# Resonant power limit of a velocity-damped vibration harvester

A vacuum-packaged AlN harvester has a proof mass $m$ on a spring inside a vibrating frame. The frame moves by $y(t)$, the mass moves by $z(t)$ relative to the frame, and $v=\dot z$. The frame's acceleration is prescribed as $\ddot y=A\cos\omega t$, whatever the harvester does. Here $A$ is a peak value, not an rms value.

Two dampers act on the relative motion. The mechanical one, $c_m$, collects the losses to residual gas and in the solid. The electrical one, $c_e$, represents the extraction of energy. Newton's law for the mass gives

$$m\ddot z+(c_m+c_e)\dot z+kz=F(t),\qquad F=-m\ddot y=-mA\cos\omega t .$$

Resonance means $k=m\omega^2$. Damping ratios are defined at that frequency by $c_m=2m\omega\zeta_m$ and $c_e=2m\omega\zeta_e$, with $m$, $k$ and $\zeta_m$ positive and $\zeta_e\ge 0$. The claim to be derived twice is

$$P=\frac{m\zeta_eA^2}{4\omega(\zeta_e+\zeta_m)^2},\qquad P_{\max}=\frac{mA^2}{16\,\zeta_m\omega}\ \text{ at }\ \zeta_e=\zeta_m ,$$

where $P$ is the time-averaged power taken by the electrical damper.

**Predict.** Does $P$ keep rising as $\zeta_e$ grows? Consider what a very strong damper does to the velocity, then read on.

## Route 1: solve for the motion

Positive damping makes the transients decay, leaving a sinusoid at the drive frequency. Write $v=\mathrm{Re}(Ue^{i\omega t})$. Then $\ddot z$ has complex amplitude $i\omega U$, and $z$ has complex amplitude $U/(i\omega)$. The equation of motion becomes

$$\left[c_m+c_e+i\left(m\omega-\frac{k}{\omega}\right)\right]U=-mA .$$

**Predict.** Which term in the bracket disappears at resonance, and what phase does the velocity then have relative to $F$?

The imaginary term vanishes, so the velocity is in phase with $F$:

$$U=-\frac{mA}{c_m+c_e}=-\frac{A}{2\omega(\zeta_e+\zeta_m)} .$$

The damper takes the instantaneous power $c_ev^2$. Since $\cos^2\omega t$ averages to $1/2$,

$$P=\tfrac12c_e|U|^2=\tfrac12\,(2m\omega\zeta_e)\,\frac{A^2}{4\omega^2(\zeta_e+\zeta_m)^2}=\frac{m\zeta_eA^2}{4\omega(\zeta_e+\zeta_m)^2}.$$

Now vary $\zeta_e$ with $m$, $A$, $\omega$ and $\zeta_m$ fixed:

$$\frac{dP}{d\zeta_e}=\frac{mA^2}{4\omega}\,\frac{\zeta_m-\zeta_e}{(\zeta_e+\zeta_m)^3}.$$

The slope is positive below $\zeta_e=\zeta_m$ and negative above it. The stationary point is therefore the global maximum, and substitution gives

$$P_{\max}=\frac{m\zeta_mA^2}{4\omega(2\zeta_m)^2}=\frac{mA^2}{16\,\zeta_m\omega}.$$

This answers the first question: a strong damper suppresses the velocity, and $P$ falls towards zero as $1/\zeta_e$.

## Route 2: average the equation and complete a square

This route uses no trial solution. Let $\langle\cdot\rangle$ denote a long-time average. If a quantity stays bounded, the average of its time derivative is zero. Assume that $z$ and $v$ stay bounded, and set $c=c_m+c_e$.

**First average: multiply by $v$.** The inertia and spring terms combine into the derivative of $\tfrac12mv^2+\tfrac12kz^2$, which averages to zero. Hence

$$c\langle v^2\rangle=\langle Fv\rangle .$$

**Predict.** This equation has two unknown averages. What else could multiply the equation of motion to supply a second relation?

**Second average: multiply by $F$.** Use the identity

$$F\ddot z=\frac{d}{dt}\left(F\dot z-\dot Fz\right)+\ddot Fz$$

and $\ddot F=-\omega^2F$. The derivative averages to zero, so the inertia and spring terms contribute $(k-m\omega^2)\langle Fz\rangle$, which vanishes at resonance. What remains is

$$c\langle Fv\rangle=\langle F^2\rangle=\tfrac12m^2A^2 .$$

Combining the two averages gives $\langle v^2\rangle=m^2A^2/(2c^2)$, and therefore

$$P=c_e\langle v^2\rangle=\frac{c_em^2A^2}{2(c_e+c_m)^2}=\frac{m\zeta_eA^2}{4\omega(\zeta_e+\zeta_m)^2}.$$

**The maximum as a bound.** Replace $c_ev$ by an arbitrary extraction force $f_e(t)$ for which the motion stays bounded and the averages exist. Multiplying the new equation of motion by $v$ and averaging gives

$$\langle f_ev\rangle=\langle Fv-c_mv^2\rangle=\frac{\langle F^2\rangle}{4c_m}-c_m\left\langle\left(v-\frac{F}{2c_m}\right)^2\right\rangle .$$

The last average cannot be negative. Thus

$$\langle f_ev\rangle\le\frac{\langle F^2\rangle}{4c_m}=\frac{m^2A^2}{8c_m}=\frac{mA^2}{16\,\zeta_m\omega}.$$

For the electrical damper at resonance, the shortfall from this bound is

$$P_{\max}-P=P_{\max}\left(\frac{\zeta_e-\zeta_m}{\zeta_e+\zeta_m}\right)^2 .$$

It vanishes at $\zeta_e=\zeta_m$ and nowhere else. The matched damper therefore reaches a bound that applies to every extraction force admitted above.

## What each route assumes

Both routes take a rigid proof mass with one coordinate, a prescribed sinusoidal frame acceleration and linear mechanical damping.

- **Route 1** also needs a linear spring, a linear electrical damper and the sinusoidal steady state. Its power formula uses $k=m\omega^2$.
- **Route 2, power formula,** needs the same linear equation and $k=m\omega^2$, but replaces the sinusoidal solution by bounded motion.
- **Route 2, bound,** needs neither resonance nor a linear extractor. It needs bounded motion, existing averages and a spring that stores energy without loss.

## Numbers for a model AlN harvester

Take a drive at 500 Hz with $A=$ 1 m/s². The model has an assumed mass of 5 mg and an assumed mechanical damping ratio $\zeta_m=$ 0.0005. With $\omega=2\pi f$, the limit is $P_{\max}=$ 199 nW.

The displacement amplitude is $|U|/\omega=A/[2\omega^2(\zeta_e+\zeta_m)]$, which at the match is 50.7 µm.

**Predict.** One load gives $\zeta_e=4\zeta_m$, another gives $\zeta_e=\zeta_m/4$. Which delivers more power?

With $r=\zeta_e/\zeta_m$, the power ratio is $P/P_{\max}=4r/(1+r)^2$, which is unchanged by $r\to1/r$. Both loads deliver $16/25$ of the limit. Their displacements differ: the stronger damper needs a quarter of the stroke.

**Predict.** A better vacuum halves $\zeta_m$. Does the harvested power double?

It doubles if $\zeta_e$ is halved too, and the matched stroke then doubles as well. If $\zeta_e$ stays at its old matched value, the power rises by the factor $16/9$.

How does the best electrical damping shift when the mechanical loss is halved? The plot shows $P$ at resonance against $\zeta_e$ for $\zeta_m=$ 0.0005 and for half that value, with the drive held at 500 Hz and $A=$ 1 m/s² and the mass at 5 mg. The peak doubles in height and moves to half the old $\zeta_e$, so at the old match, marked by the vertical line, the upper curve is already past its maximum.

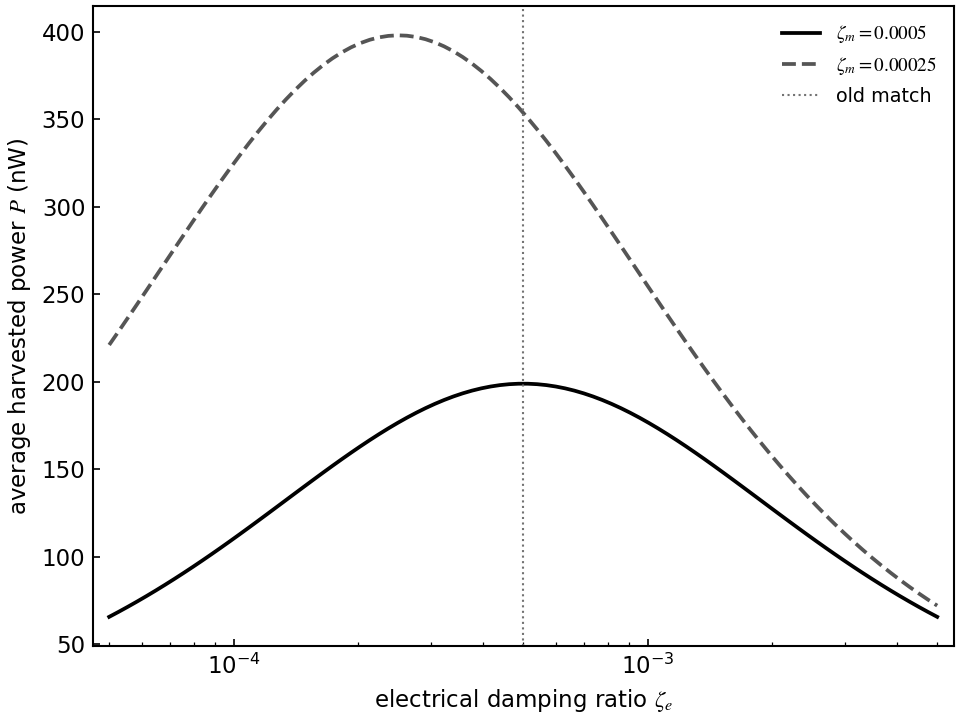

### Choosing the load resistor

Let the AlN film have capacitance $C$ and an electromechanical coupling $\theta$, and connect a resistor $R$ across it. With a lossless film, the voltage $V$ obeys $\theta v=C\dot V+V/R$, and the film opposes the motion with force $\theta V$. At frequency $\omega$ this force splits into a damper and a spring:

$$c_e=\frac{\theta^2R}{1+(\omega RC)^2},\qquad k_e=\frac{\theta^2\omega^2R^2C}{1+(\omega RC)^2}.$$

The spring part $k_e$ is counted in $k$, and the suspension is trimmed so that $k=m\omega^2$ still holds when $R$ changes.

**Predict.** Can every film be matched by choosing $R$?

No. The largest $c_e$ is $\theta^2/(2\omega C)$, reached at $\omega RC=1$. A match requires $\theta^2\ge2\omega Cc_m$, and the smaller of the resistances that then give $c_e=c_m$ is

$$R=\frac{2c_m}{\theta^2+\sqrt{\theta^4-4c_m^2\omega^2C^2}} .$$

Treat the film as a parallel-plate capacitor with its $c$ axis along the field. The compiled static dielectric constant is 9.21 (Feneberg 2013). An assumed electrode area of 4 mm² and an assumed thickness of 1 µm give $C=$ 326 pF. With an assumed coupling $\theta=$ 2 × 10⁻⁵ N/V, the matching condition is met and $R=$ 3.93 × 10⁴ Ω.

The voltage amplitude is then 0.125 V. The resistor's average power $|V|^2/(2R)$ equals $P_{\max}$, so the electrical and mechanical calculations agree for this model.